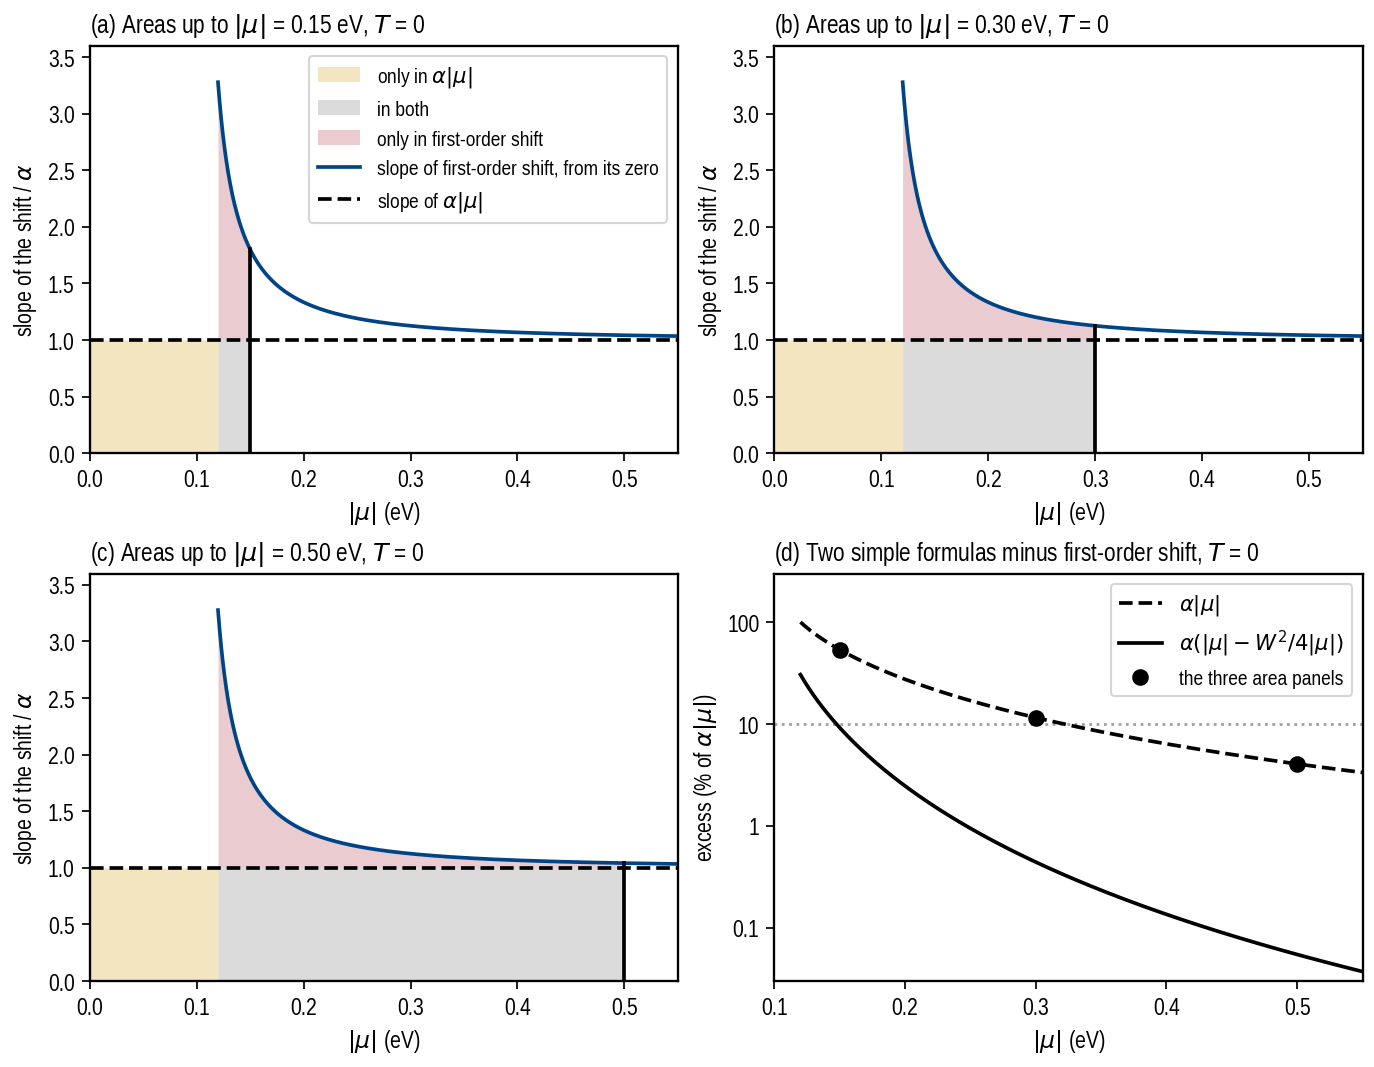

Doping graphene shifts the energy $W=0.2$ eV of its G phonon. For non-interacting Dirac electrons at $T=0$, fixed lattice constant and first order in the dimensionless coupling $\alpha$, how far must the chemical potential $|\mu|$ lie from the Dirac point before the shift from neutrality is simply $\alpha|\mu|$?

Panels (a) to (c) turn the error into areas. The first-order shift is zero at $|\mu|=0.12$ eV, so its area starts there. The straight-line formula has counted the yellow block by then, an excess of 0.12 eV in units of $\alpha$. Beyond this point the pink area pays the excess back. Doping blocks electron-hole pairs of energy $2|\mu|>W$, which had pushed the phonon down. The closer a pair is to resonance, the stronger its push, so the blue slope starts high and falls towards 1.

How much has been repaid at 0.50 eV? The last marker in (d) stands at about 4%, and 4% of 0.50 eV is 0.02 eV. The pink area in (c) is therefore about 0.10 eV, against 0.12 eV of yellow. Far from resonance the slope is $\alpha(1+W^2/4\mu^2)$, and the pink area still to come beyond $|\mu|$ is about $W^2/4|\mu|$. In the limit of large $|\mu|$ within the Dirac model, the two areas become equal: the asymptote passes through the origin, with no offset left from the late start.

This remainder is also the first correction:

$$\delta W_0\approx\alpha\left(|\mu|-\frac{W^2}{4|\mu|}\right).$$

Allow an error of 10% of $\alpha|\mu|$, the dotted line in (d). The bare $\alpha|\mu|$ then serves from about 0.32 eV, or $1.6\,W$, upwards. The corrected form serves from the point where the solid curve crosses the same line, and from about 0.25 eV it is good to 1%. Both ranges require $|\mu|$ to stay well below the hopping energy, where the bands are still cones.